# Recovering a forgotten threshold from five levels

Fresh s levels for beryllium, from a self-consistent density-functional run. The potential is PBE near the nucleus and, farther out, $T-1/r$, with $r$ the distance from the nucleus. The constant $T$ is the ionization threshold of this model. Suppose I had lost $T$ and kept only the energies $\varepsilon_n$. Could I get it back?

For a trial $T$, each level has an effective quantum number $\nu=[2(T-\varepsilon_n)]^{-1/2}$. With a Coulomb tail, the quantum defect $n-\nu$ should settle to a constant as $n$ grows. Panel (b) tries five values.

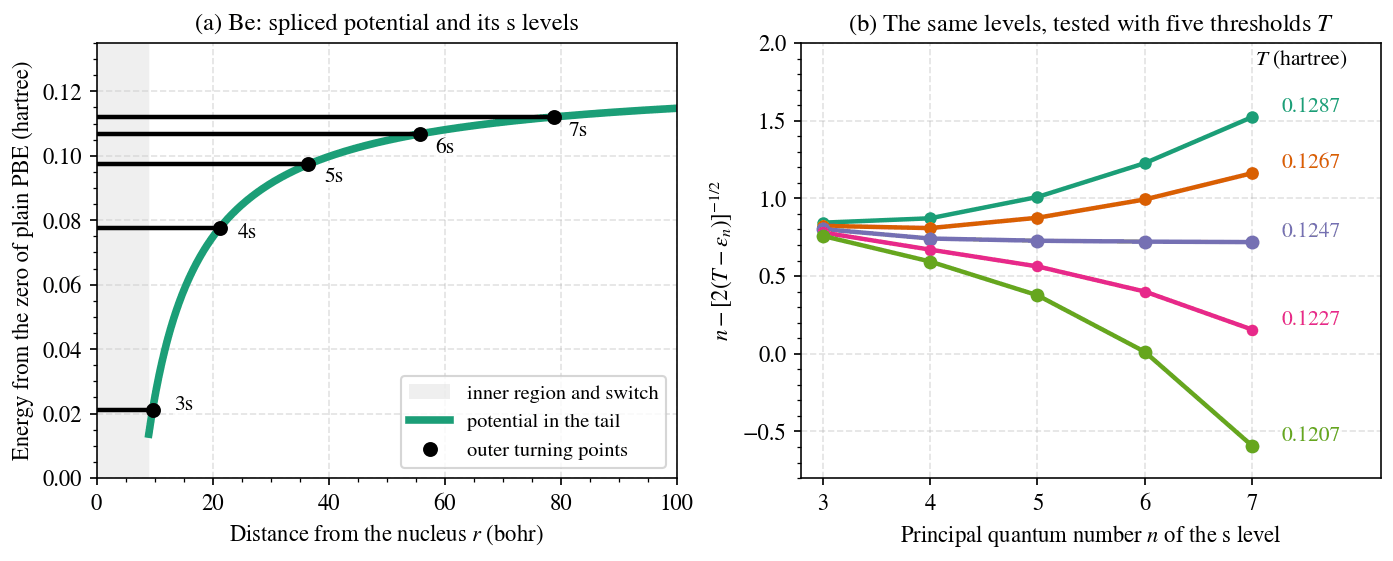

The fan is almost closed at 3s and wide open at 7s. One curve levels off towards the right, and its neighbours bend away on either side. Its label is my $T$.

How sharp is that choice? A small error $\delta T$ moves a point by about $\nu^3\,\delta T$. On the level curve I read a defect of about 0.72 at both 6s and 7s, so $\nu$ is 5.28 and 6.28, with cubes 147 and 248. The last segment therefore tilts by about $100\,\delta T$. I would notice a tilt of 0.02, which fixes $T$ to about 0.0002 hartree, a tenth of the step between trials.

But the same curve drops at its left end, from about 0.80 at 3s to 0.74 at 4s. Is my $T$ slightly too low after all?

Quick sum: there $\nu$ is 2.20 and 3.26, with cubes 10.6 and 34.6, a difference of 24. Cancelling the drop of 0.06 needs

$$\delta T\approx\frac{0.06}{24}=0.0025\ \text{hartree}.$$

That same correction would tilt the 6s–7s segment upwards by roughly 0.25. The orange curve, with $T$ raised by 0.002, nearly does the experiment for me: follow it from its left end to its right.

So no single $T$ flattens both ends. The drop at the left is a real energy dependence of the defect, which comes from the inner region. Panel (a) fits this: look how little of the tail 3s crosses before its turning point. The upper levels are the ones to trust for $T$.

One check without any trial $T$. If the defect has settled, $\nu$ grows by one from 6s to 7s. Since $\varepsilon=T-1/(2\nu^2)$ has slope $1/\nu^3$, the gap between them is about $1/\bar\nu^3$, with $\bar\nu$ midway. The lines in panel (a) lie at 0.1068 and 0.1121 hartree, a gap of 0.0053. That gives $\bar\nu\approx5.74$, so $\nu\approx6.24$ for 7s. Adding $1/(2\nu^2)\approx0.0128$ hartree to the 7s energy lands within about 0.0002 of the label I chose.

Note to self: this recovers the threshold and confirms the Coulomb tail. It doesn't tell me whether the PBE interior is right, since a different interior could settle just as neatly at another defect.